# Dissociation constant and sulfur potential of pure H₂S from hydrogen readings

## Problem

Pure hydrogen sulfide is brought to equilibrium at temperature $T$ and total pressure $P$, and the mole fraction $y$ of H₂ in the hot gas is read. The readings are made for this exercise and rounded as data are. The parameters inferred from them are those of the model stated below.

| Reading | $T$ (K) | $P$ (bar) | $y$ |
|---|---|---|---|
| 1 | 900 | 1 | 0.0208 |
| 2 | 950 | 1 | 0.0308 |
| 3 | 1000 | 1 | 0.0451 |
| 4 | 1050 | 1 | 0.0627 |
| 5 | 1100 | 1 | 0.0824 |
| 6 | 1000 | 0.01 | 0.177 |

**Model.** The gas is an ideal mixture of H₂S, H₂ and one kind of sulfur molecule S$_n$, with $n$ unknown. There is no condensed phase and no exchange of matter with the walls. The reaction is written for one mole of H₂S,

$$\mathrm{H_2S}\rightleftharpoons\mathrm{H_2}+\tfrac1n\,\mathrm{S}_n ,$$

with equilibrium constant $K$. The standard state of each species is the pure ideal gas at 1 bar, and pressures in formulas are numbers in units of bar. The standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ are constant over the range of the readings. $R$ is the gas constant.

**Errors.** Each $\ln y$ carries an independent Gaussian error of standard deviation $\varepsilon=$ 0.01, rounding included. Temperature and pressure do not scatter. Three calibration errors, of zero mean and independent of each other and of the scatter, are common to all readings:

- a relative error $\gamma$ of the hydrogen scale, with standard deviation 0.02;
- a relative error $\eta$ of the pressure scale, with standard deviation 0.01;
- an offset $\theta$ of the thermometer, with standard deviation 2 K.

An error is the indicated or inferred value minus the true one. Errors are carried to first order, and ± denotes one standard deviation.

**Tasks.**

(a) Infer $n$ and its error from readings 3 and 6.

(b) For this $n$, relate $K$ to the dissociated fraction $x$ and find the limit for small $x$.

(c) Convert readings 1 to 5 into values of $\ln K$ with errors.

(d) Infer $\Delta H^\circ$, $\Delta S^\circ$ and the standard Gibbs energy $\Delta G^\circ$ at $T_0=$ 1000 K, with the errors due to scatter.

(e) Carry the calibration errors through.

(f) Find the bias caused by evaluating with the small-$x$ limit, and that caused by unnoticed hydrogen in the feed.

(g) Give $x$ and the sulfur potential of pure H₂S at $T_0$ and 1 bar, with errors.

## Solution

### (a) The size of the sulfur molecule

If the fraction $x$ of one mole of H₂S dissociates, the gas holds $1-x$ moles of H₂S, $x$ moles of H₂ and $x/n$ moles of S$_n$, in all $1+x/n$ moles. Since the feed is pure, the hydrogen reading fixes the whole composition. The mole fraction of S$_n$ is $y/n$, and that of H₂S is

$$z=1-\left(1+\frac1n\right)y .$$

Write $u=y/z=x/(1-x)$ for the ratio of H₂ to H₂S. The law of mass action for ideal gases gives

$$K=u\left(\frac{Py}{n}\right)^{1/n}. \tag{1}$$

Readings 3 and 6 belong to the same temperature and hence to the same $K$. Equating the two values of $n\ln K$ eliminates $K$:

$$F(n)\equiv\ln\frac{P_3y_3}{P_6y_6}+n\ln\frac{u_3}{u_6}=0. \tag{2}$$

We treat $n$ as a continuous variable, $n\ge1$, and ask afterwards which integer the result admits. The ratios $u_3$ and $u_6$ depend on $n$ through $z$, with $\partial\ln u/\partial n=-u/n^2$, so that

$$F'(n)=-\ln\frac{u_6}{u_3}+\frac{u_6-u_3}{n}.$$

The readings satisfy $y_3<y_6<1/3$, which makes $u_3<u_6<1$ for every $n\ge1$. Then $\ln(u_6/u_3)>(u_6-u_3)/u_6>(u_6-u_3)/n$, and $F'$ is negative. Equation (2) therefore has at most one root in this range. Solving it numerically gives $n=$ 2.017, where $F'=$ -1.510.

For the error, note that $\partial\ln u/\partial\ln y=1+(1+1/n)u$. The variation of (2) is then

$$F'\,\delta n+(n+1)\left[(1+u_3)\,\delta\ln y_3-(1+u_6)\,\delta\ln y_6\right]=0 .$$

Independent errors of the two readings add in quadrature:

$$\sigma_n=\frac{(n+1)\,\varepsilon}{|F'|}\sqrt{(1+u_3)^2+(1+u_6)^2}.$$

This gives $\sigma_n=$ 0.032. A common error of the hydrogen scale shifts $n$ by $(n+1)(u_6-u_3)\gamma/F'$, which contributes a standard deviation of 0.008. The pressure scale cancels in $P_3/P_6$, and the thermometer offset leaves the two temperatures equal. Altogether

**$n=$ 2.02 ± 0.03.**

The result lies within one standard deviation of 2. Its distances from 1 and from 3 are 30 and 29 standard deviations. The sulfur molecule of the model is S₂, and $n=2$ is used from here on.

### (b) The dissociation law

For $n=2$ the total amount is $1+x/2$, and the partial pressures are

$$p_{\mathrm{H_2S}}=\frac{2P(1-x)}{2+x},\qquad p_{\mathrm{H_2}}=\frac{2Px}{2+x},\qquad p_{\mathrm{S_2}}=\frac{Px}{2+x}.$$

Inserting them into $K^2=p_{\mathrm{H_2}}^2\,p_{\mathrm{S_2}}/p_{\mathrm{H_2S}}^2$ gives

$$\boxed{K^2=\frac{P\,x^3}{(1-x)^2\,(2+x)}} \tag{3}$$

At fixed $P$ the logarithmic derivative is

$$\frac{\partial\ln K}{\partial\ln x}=\frac12\left(3+\frac{2x}{1-x}-\frac{x}{2+x}\right)=\frac{3}{(1-x)(2+x)}. \tag{4}$$

It is positive for $0<x<1$, and the right side of (3) runs from zero to infinity on this interval. Each pair of $K$ and $P$ thus corresponds to one value of $x$.

For $x\ll1$ the denominator of (3) tends to 2, and $x$ approaches

$$x_0=\left(\frac{2K^2}{P}\right)^{1/3}. \tag{5}$$

The cube root arises because both products come from the same reaction: $p_{\mathrm{H_2}}^2$ supplies two powers of $x$ and $p_{\mathrm{S_2}}$ the third. Dividing (5) by $x$ and using (3) gives the departure from the limit,

$$\frac{x_0}{x}=\left[(1-x)^2\left(1+\frac x2\right)\right]^{-1/3}=\left(1-\frac{3x}{2}+\frac{x^3}{2}\right)^{-1/3}=1+\frac x2+O(x^2). \tag{6}$$

The bracket is less than 1 for $0<x<1$, so the limit overestimates $x$ at given $K$. Inverting the series gives $x=x_0\,[1-x_0/2+O(x_0^2)]$.

### (c) From a reading to the equilibrium constant

The hydrogen mole fraction is $y=2x/(2+x)$, so $x=2y/(2-y)$. With $n=2$, equation (1) becomes

$$L\equiv\ln K=\frac12\ln\frac{Py^3}{2}-\ln\left(1-\frac{3y}{2}\right). \tag{7}$$

Since $d\ln x/d\ln y=(2+x)/2$, equation (4) yields

$$\delta L=g\,\delta\ln y+\tfrac12\,\delta\ln P,\qquad g=\frac{3}{2(1-x)}=\frac32\,(1+u). \tag{8}$$

A relative error of the reading is magnified in $K$ by the factor $g$, which exceeds 3/2 and grows with the dissociation. The scatter gives $L_i$ the standard deviation $\sigma_i=g_i\varepsilon$. The table also lists the abscissa $\tau=1-T_0/T$ for the fit in (d).

| Reading | $\tau$ | $x$ | $L$ | $g$ | $\sigma_i$ |
|---|---|---|---|---|---|
| 1 | -0.1111 | 0.0210 | -6.124 | 1.532 | 0.0153 |
| 2 | -0.0526 | 0.0313 | -5.520 | 1.548 | 0.0155 |
| 3 | 0 | 0.0461 | -4.925 | 1.573 | 0.0157 |
| 4 | 0.0476 | 0.0647 | -4.402 | 1.604 | 0.0160 |
| 5 | 0.0909 | 0.0859 | -3.959 | 1.641 | 0.0164 |

### (d) Enthalpy, entropy and their errors

From $\Delta G^\circ=-RT\ln K=\Delta H^\circ-T\Delta S^\circ$, with constant $\Delta H^\circ$ and $\Delta S^\circ$, the logarithm of $K$ is a straight line in $\tau$:

$$L=a+b\tau,\qquad \Delta G^\circ(T_0)=-RT_0\,a,\qquad \Delta H^\circ=RT_0\,b,\qquad \Delta S^\circ=R\,(a+b). \tag{9}$$

We minimise $\chi^2=\sum_i w_i(L_i-a-b\tau_i)^2$ over readings 1 to 5, with weights $w_i=1/\sigma_i^2$. Define

$$W=\sum_i w_i,\qquad \bar\tau=\frac1W\sum_i w_i\tau_i,\qquad D=\sum_i w_i(\tau_i-\bar\tau)^2 .$$

Setting the derivatives of $\chi^2$ with respect to $a$ and $b$ to zero gives estimates that are linear in the $L_i$:

$$b=\sum_i\beta_iL_i,\quad \beta_i=\frac{w_i(\tau_i-\bar\tau)}{D};\qquad a=\sum_i\alpha_iL_i,\quad \alpha_i=\frac{w_i}{W}-\bar\tau\beta_i. \tag{10}$$

By the definitions of $\bar\tau$ and $D$, the coefficients obey

$$\sum_i\alpha_i=1,\qquad\sum_i\alpha_i\tau_i=0,\qquad\sum_i\beta_i=0,\qquad\sum_i\beta_i\tau_i=1. \tag{11}$$

The data give $W=$ 2.008 × 10⁴, $\bar\tau=$ -0.00847 and $D=$ 102.2, and from these $a=$ -4.931 and $b=$ 10.81.

The residuals $(L_i-a-b\tau_i)/\sigma_i$ are 0.52, -1.26, 0.42, 0.93 and -0.60, so that $\chi^2=$ 3.26. For five Gaussian readings and two fitted parameters, $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The value found lies within one standard deviation of the mean and gives no ground to reject the straight line.

To carry the scatter through, write the fitted line as $\bar L+b(\tau-\bar\tau)$, with $\bar L=\sum_i w_iL_i/W$. The $L_i$ are independent and have variances $1/w_i$. Hence

$$\operatorname{var}\bar L=\frac1W,\qquad \operatorname{var}b=\sum_i\frac{\beta_i^2}{w_i}=\frac1D,\qquad \operatorname{cov}(\bar L,b)=\frac1W\sum_i\beta_i=0 .$$

The line therefore has the variance $1/W+(\tau-\bar\tau)^2/D$ at the abscissa $\tau$. Its value at $\tau=0$ is $a$ and its value at $\tau=1$ is $a+b$, so (9) gives

$$\sigma_G=RT_0\sqrt{\frac1W+\frac{\bar\tau^2}{D}},\qquad \sigma_H=\frac{RT_0}{\sqrt D},\qquad \sigma_S=R\sqrt{\frac1W+\frac{(1-\bar\tau)^2}{D}}. \tag{12}$$

With the errors due to scatter, the results are

- $\Delta G^\circ(T_0)=$ 41.00 ± 0.06 kJ/mol,
- $\Delta H^\circ=$ 89.8 ± 0.8 kJ/mol,
- $\Delta S^\circ=$ 48.8 ± 0.8 J/(mol K).

The Gibbs energy is read from the line inside the range of the data. The entropy is its extrapolation to $1/T=0$, where the error of the slope enters with the lever $1-\bar\tau$. Enthalpy and entropy thus share that error: $\operatorname{cov}(b,a+b)=(1-\bar\tau)/D$, and their correlation coefficient is

$$\rho=\frac{1-\bar\tau}{\sqrt{(1-\bar\tau)^2+D/W}} .$$

Here $\rho=$ 0.9975. Adding $\sigma_H$ and $T_0\sigma_S$ in quadrature, as though they were independent, would assign to $\Delta G^\circ(T_0)$ an error of 1.17 kJ/mol, which is 20 times the value from (12). The correlation must be kept when $K$ is recomputed from $\Delta H^\circ$ and $\Delta S^\circ$.

### (e) Calibration errors

By (10), small shifts $\delta L_i$ of the ordinates change the parameters by

$$\delta a=\sum_i\alpha_i\,\delta L_i,\qquad \delta b=\sum_i\beta_i\,\delta L_i, \tag{13}$$

and (9) converts these into shifts of $\Delta G^\circ$, $\Delta H^\circ$ and $\Delta S^\circ$. Changes in the weights multiply the residuals and are of second order.

**Hydrogen scale.** Equation (8) gives $\delta L_i=\frac32(1+u_i)\gamma$. By (11) the constant part drops out of the slope:

$$\delta a=\frac32\gamma\left(1+\sum_i\alpha_iu_i\right),\qquad \delta b=\frac32\gamma\sum_i\beta_iu_i .$$

The enthalpy is affected through the change of $u$ across the temperature range.

**Pressure scale.** Every ordinate shifts by $\eta/2$. Thus $\delta a=\eta/2$ and $\delta b=0$, and the enthalpy is unchanged.

**Thermometer.** An indicated temperature that is too high by $\theta$ moves a point to the right by $T_0\theta/T_i^2$ and leaves its ordinate unchanged. Relative to a line of slope $b$, this is equivalent to the vertical shift

$$\delta L_i=-\frac{bT_0\theta}{T_i^2}=-\frac{b\theta}{T_0}\,(1-\tau_i)^2 .$$

Expanding the square and using (11) gives

$$\delta a=-\frac{b\theta}{T_0}\left(1+\sum_i\alpha_i\tau_i^2\right),\qquad \delta b=\frac{b\theta}{T_0}\left(2-\sum_i\beta_i\tau_i^2\right).$$

The first three rows of the table give the signed shifts for a calibration error of plus one standard deviation. The last three rows give standard deviations, with independent contributions added in quadrature.

| Source | $\Delta G^\circ(T_0)$ (kJ/mol) | $\Delta H^\circ$ (kJ/mol) | $\Delta S^\circ$ (J/(mol K)) |
|---|---|---|---|
| Hydrogen scale | -0.26 | 0.09 | 0.35 |
| Pressure scale | -0.04 | 0 | 0.04 |
| Thermometer | 0.18 | 0.36 | 0.18 |
| All calibration | 0.32 | 0.37 | 0.40 |
| Scatter | 0.06 | 0.82 | 0.83 |
| Total | 0.33 | 0.90 | 0.92 |

Calibration gives the larger part of the error of $\Delta G^\circ(T_0)$, and scatter the larger part of the error of $\Delta H^\circ$. Repeating the series $N$ times multiplies $W$ and $D$ by $N$. This divides the scatter row by $\sqrt N$ and leaves the calibration rows as they are. The two contributions to the enthalpy error become equal at $N\approx$ 5.

### (f) Two sources of bias

**Evaluation with the small-$x$ limit.** Suppose that $x$ is found correctly from $y$, but $K^2$ is then taken as $Px^3/2$. Comparison with (3) shows that each ordinate is wrong by

$$\delta L_i=\ln(1-x_i)+\tfrac12\ln\left(1+\frac{x_i}{2}\right)=-\frac34x_i+O(x_i^2).$$

The shift goes from -0.016 for reading 1 to -0.069 for reading 5, so it lowers the line and flattens it. With the weights unchanged, (13) gives a bias of 0.34 kJ/mol in $\Delta G^\circ(T_0)$ and of -2.14 kJ/mol in $\Delta H^\circ$. The enthalpy bias exceeds twice the total standard deviation, although every $x_i$ is below 1/10.

The faulty fit has $\chi^2=$ 3.61, still within one standard deviation of the mean. The residuals do not reveal the fault, because the part of $\delta L_i$ that is linear in $\tau_i$ is absorbed by $a$ and $b$.

**Hydrogen in the feed.** Let one mole of feed contain $f$ moles of H₂, and let $\xi$ moles of H₂S dissociate. The gas then holds $1-f-\xi$ moles of H₂S, $f+\xi$ moles of H₂ and $\xi/2$ moles of S₂. The mole fraction of S₂ is $s=\xi/(2+\xi)$, and that of hydrogen is $y=f(1-s)+2s$. The true constant behind a reading $y$ follows from

$$s=\frac{y-f}{2-f},\qquad L_f=\ln\frac{y\sqrt{Ps}}{1-y-s}.$$

At $f=0$ and fixed $y$,

$$\frac{\partial s}{\partial f}=-\frac{2-y}{4}=-\frac{y}{2x},\qquad \frac{\partial L_f}{\partial s}=\frac1y+\frac1z=\frac{1}{y(1-x)},$$

where $x=2y/(2-y)$ is the apparent dissociated fraction. To first order in $f/y$, the formula (7) for a pure feed therefore errs by

$$\delta L_i=L-L_f=\frac{f}{2x_i(1-x_i)} .$$

The shift is largest for the coldest reading, where the dissociation supplies the least hydrogen, so it raises the line and flattens it. For an assumed $f=$ 0.0005, equation (13) gives a bias of -0.05 kJ/mol in $\Delta G^\circ(T_0)$ and of -0.37 kJ/mol in $\Delta H^\circ$. The bias is proportional to $f$. That of the enthalpy stays below the scatter error $\sigma_H$ as long as $f$ is less than 0.0011, a bound that is below a tenth of the smallest reading. Neither bias enters the totals of (e), which rest on (3) and on a pure feed.

### (g) Dissociation and sulfur potential at the reference state

At $T_0$ the fit gives $K=e^a$. Its relative error is the total error of $a$, namely $\sigma_a=\sigma_{G,\mathrm{tot}}/(RT_0)=$ 0.039, where $\sigma_{G,\mathrm{tot}}$ is taken from the last row of the table in (e). Solving (3) at 1 bar gives $x=$ 0.0459. The limit (5) gives $x_0=$ 0.0471, too high by 2.4 %, and the corrected form $x_0(1-x_0/2)$ from (6) gives 0.0459.

Going from $K$ back to the composition inverts the magnification (4):

$$\frac{\sigma_x}{x}=\frac{(1-x)(2+x)}{3}\,\sigma_a .$$

The relative error of $x$ is less than two thirds of that of $K$.

The dissociated fraction $x$ of pure H₂S is plotted against the total pressure at $T_0=$ 1000 K, with the fitted $K=$ 0.00722. At high pressure the full law (3) approaches the limit $x_0\propto P^{-1/3}$, and it falls increasingly below that limit as the pressure drops. Reading 6 at 0.01 bar, which did not enter the straight-line fit, lies close to the full curve, while the limit is too high there by 12 %.

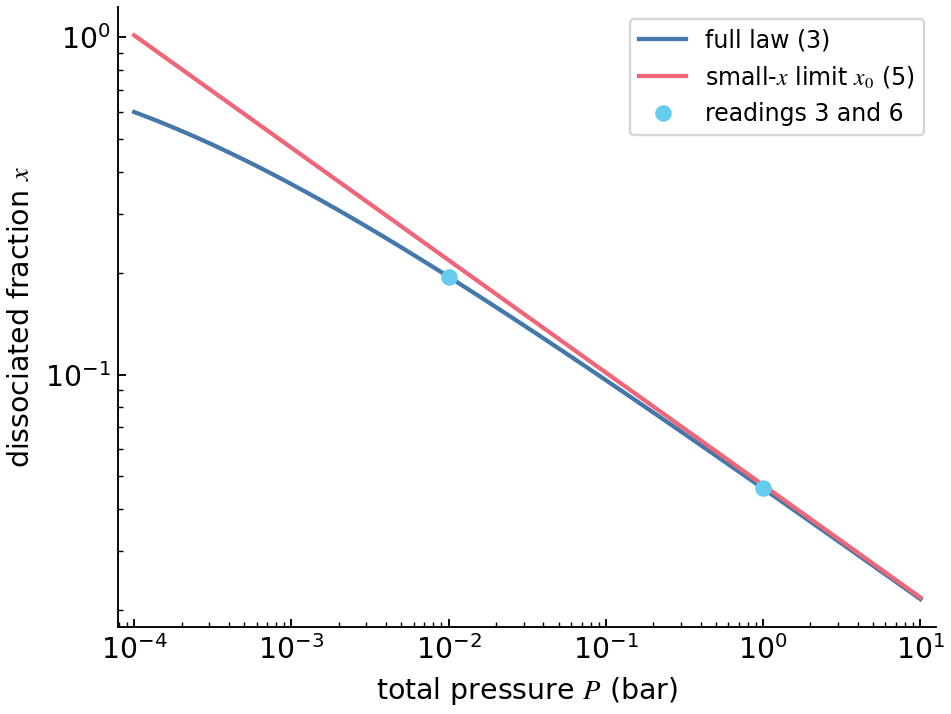

Define the sulfur potential per mole of S atoms, measured from half the standard chemical potential of S₂ at the same temperature:

$$\Delta\mu_{\mathrm S}=\tfrac12RT\ln p_{\mathrm{S_2}},\qquad p_{\mathrm{S_2}}=\frac{Px}{2+x}=\frac{Py}{2}.$$

At fixed $P$, equation (8) gives $\delta\ln p_{\mathrm{S_2}}=\delta\ln y=\delta a/g$. Hence

$$\sigma_\mu=\frac{RT_0\,\sigma_a}{2g}=\frac{1-x}{3}\,\sigma_{G,\mathrm{tot}} ,$$

so the error of the sulfur potential is less than a third of that of the reaction Gibbs energy.

The inferred model, with total errors, is as follows. The values of $K$ and $\Delta G^\circ$ refer to 1000 K, and the last three rows to pure H₂S at 1000 K and 1 bar.

| Quantity | Result |
|---|---|
| Reaction | H₂S ⇌ H₂ + ½ S₂ |
| $\Delta H^\circ$ | 89.8 ± 0.9 kJ/mol |
| $\Delta S^\circ$ | 48.8 ± 0.9 J/(mol K) |
| $\Delta G^\circ$ | 41.00 ± 0.33 kJ/mol |
| $K$ | 0.00722 ± 0.00028 |
| $x$ | 0.0459 ± 0.0012 |
| $p_{\mathrm{S_2}}$ | 0.0225 ± 0.0006 bar |
| $\Delta\mu_{\mathrm S}$ | -15.78 ± 0.10 kJ/mol |